**Student:** The galvanic current formula assumes two long metals. Why should it hold for a small area of copper exposed on a palladium-coated wire?

**Lecturer:** Let us find where the length enters. Model the copper as a flat stripe, $-2a<x<0$, between two semi-infinite palladium surfaces, all at one potential $U$. Assume a steady state and a uniform film of conductivity $s$ and thickness $h$, whose potential $\phi$ depends on $x$ alone.

Give copper the rest potential $E_a$ and palladium $E_c$, with $\Delta E=E_c-E_a>0$. Take the current density from metal into film as linear, $j=\eta/R$, where $\eta=U-\phi-E$ and $R$ is the area polarisation resistance, $R_a$ or $R_c$. The film carries a current per width $K=sh\,d\eta/dx$, so charge conservation, $dK/dx=j$, gives

$$\frac{d^2\eta}{dx^2}=\frac{\eta}{L^2},\qquad L=\sqrt{shR}.$$

**Student:** I see no stripe width there.

**Lecturer:** It enters through the boundary condition, so the decay lengths $L_a$ and $L_c$ are independent of it. For long metals we keep the solutions that decay away from the junction at $x=0$:

$$\eta_a=I'Z_a e^{x/L_a},\qquad \eta_c=-I'Z_c e^{-x/L_c},$$

with $I'=K(0)$ and $Z=\sqrt{R/(sh)}$. Continuity of $\phi$ requires $\eta_a(0)-\eta_c(0)=\Delta E$, hence

$$I'_\infty=\frac{\Delta E}{Z_a+Z_c}=\frac{\Delta E\sqrt{sh}}{\sqrt{R_a}+\sqrt{R_c}}.$$

**Student:** But on a finite stripe you cannot discard the growing exponential.

**Lecturer:** Then keep it. Symmetry demands $K(-a)=0$, so

$$\eta_a=I'Z_a\frac{\cosh[(x+a)/L_a]}{\sinh(a/L_a)}.$$

The same matching gives, for each edge,

$$I'=\frac{\Delta E}{Z_a\coth(a/L_a)+Z_c}.$$

Define $q=e^{-2a/L_a}$ and $w=Z_a/(Z_a+Z_c)$. Since $\coth(a/L_a)=(1+q)/(1-q)$, the fractional loss of current is

$$\delta=1-\frac{I'}{I'_\infty}=\frac{2wq}{1-(1-2w)q}.$$

For $q\ll1$, the first correction is therefore

$$I'\simeq I'_\infty\left(1-2w\,e^{-2a/L_a}\right).$$

**Student:** Less current, then. Doesn't that make the long-metal formula a safe estimate of the attack on the copper?

**Lecturer:** It overestimates the total but underestimates the peak current density. The peak lies at the edge, where $j_a(0)=(\Delta E-Z_cI')/R_a$. Dividing by its long-metal value, $w\Delta E/R_a$, gives

$$\frac{j_a(0)}{j_{a,\infty}(0)}=1+\frac{Z_c}{Z_a}\,\delta.$$

A smaller current polarises the palladium less, leaving more of $\Delta E$ across the copper interface.

**Student:** How much does that matter under a 50 nm film?

**Lecturer:** Assume $s$ = 0.01 S/m, $R_a$ = 0.2 Ω m², $R_c$ = 5 Ω m² and $\Delta E$ = 0.1 V, so the numbers belong to this model. Then $L_a$ = 10 µm, $L_c$ = 50 µm, $w$ = 0.167 and $I'_\infty$ = 8.33 × 10⁻⁷ A/m. For three assumed half-widths:

| $a$ (µm) | First correction $2wq$ (%) | Full loss $\delta$ (%) | Rise in peak density (%) |
|---|---|---|---|
| 20 | 0.611 | 0.618 | 3.09 |
| 10 | 4.51 | 4.96 | 24.8 |
| 1 | 27.3 | 60.1 | 300 |

**Student:** In the last row the first correction misses more than half the loss.

**Lecturer:** There $q$ = 0.819, so the premise $q\ll1$ is violated and you need the full expression. For the copper stripe, "long" means $a\gg L_a$, so that $q\ll1$. At $a=L_a$, the stripe in this model loses 4.96 % of the total current, while its peak current density rises by 24.8 %.

The half-width $a$ varies continuously in the plot, which shows the three percentages of the table for the same 50 nm film and the same $s$, $R_a$ and $R_c$. For $a>L_a$ the first correction follows the full loss closely, but for a narrow stripe it levels off at $2w$ = 33.3 %, while $\delta$ approaches unity. The rise in peak density is $Z_c/Z_a$ = 5.0 times the loss at every width.

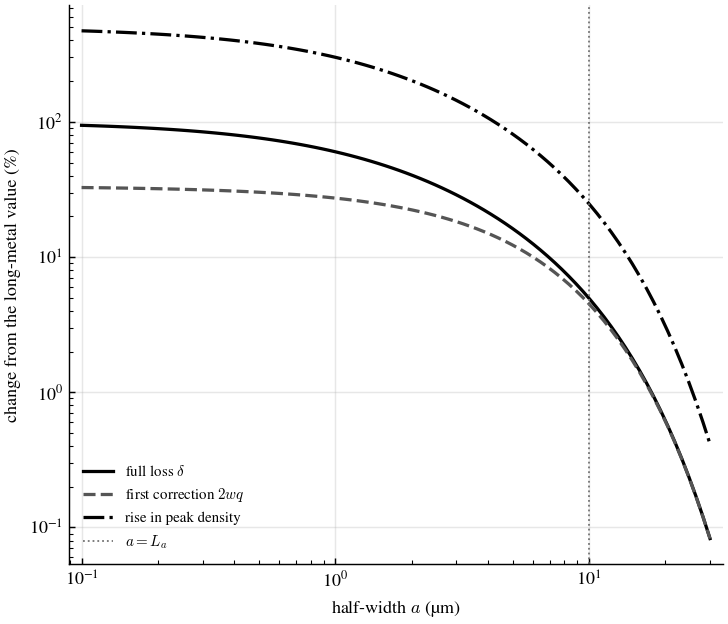

